# Oral examination: a superconductor whose gap changes sign

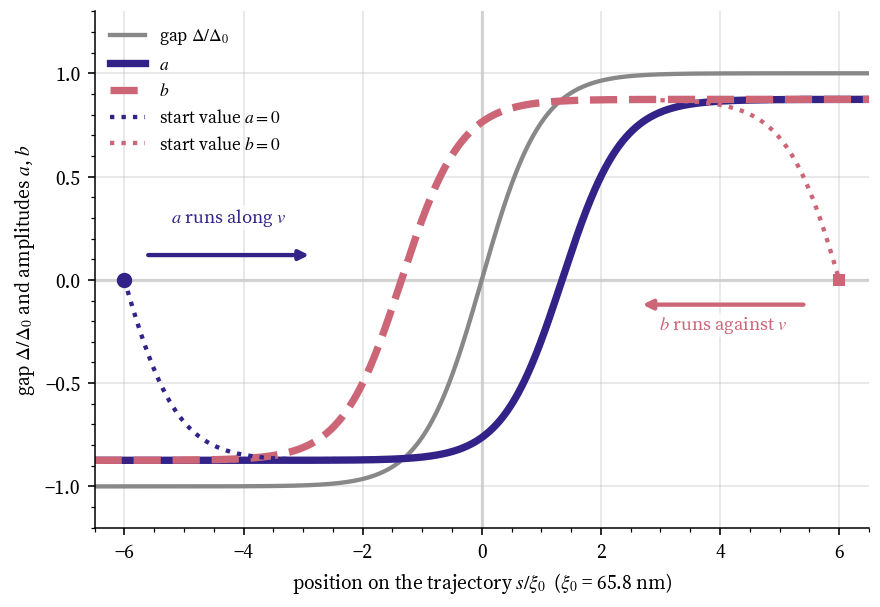

**Examiner:** This is a model of electrons flying along a straight line through a clean superconductor at 0.5 K. The gap $\Delta$, the strength of the pairing, was prescribed, not calculated. Start with the grey curve.

**Student:** The gap has the same strength on both sides but opposite sign. It passes through zero at $s=0$.

**Examiner:** The amplitudes $a$ and $b$ describe how the pairing mixes electrons and holes. What does $a$ do at $s=0$?

**Student:** It's still strongly negative, though the gap there is zero. It changes sign only further right. So $a$ carries a memory of the gap it has come through.

**Examiner:** And $b$?

**Student:** It changes sign to the left of the grey curve. So $b$ responds before the gap does, and must be what makes the gap turn over.

**Examiner:** Look at the pink arrow, and read the figure in that direction.

**Student:** From the right, then. Now grey reaches zero first and the dashed curve follows. So $b$ lags too. It remembers the gap on the other side.

**Examiner:** How long is such a memory? The dotted blue line starts $a$ at a wrong value.

**Student:** I'll measure its distance from the flat part of the solid line: about 0.19 at $s/\xi_0=-5$ and 0.07 at $-4.5$. That's a drop by roughly a factor $e$ in half a $\xi_0$, or 33 nm.

**Examiner:** Yet $a$ lags behind the gap by more than that.

**Student:** The 33 nm is for a small error dying out. Here $a$ must turn right over, from $-0.87$ to $+0.87$.

**Examiner:** Yes. Even if the gap jumped straight to full strength, $a$ would need about 70 nm to reach zero. Now combine the two:

$$g_0=\frac{1-ab}{1+ab}$$

This is the density of states compared with the normal metal, for which $g_0=1$. It's an average over energy, weighted most at zero but with long tails. Read $a$ and $b$ at the far right, then at the centre.

**Student:** At the far right the curves coincide, and $ab\approx0.76$. That gives $0.24/1.76\approx0.14$. The gap itself holds no states there, so the tails must be picking up states beyond it. At the centre they have equal size but opposite signs, so $ab\approx-0.58$ and $g_0\approx1.58/0.42\approx3.8$.

**Examiner:** What if both amplitudes had followed the gap without any lag?

**Student:** Both would be zero at the centre, and $g_0$ would be 1, just normal metal. The excess comes from the two memories disagreeing.

**Examiner:** Then show me where $g_0$ exceeds 1.

**Student:** Wherever $ab$ is negative: between the zero of the dashed curve and the zero of the solid one. That strip is about 180 nm wide.

**Examiner:** The excess there comes from a state bound to the sign change, with its energy exactly in the middle of the gap.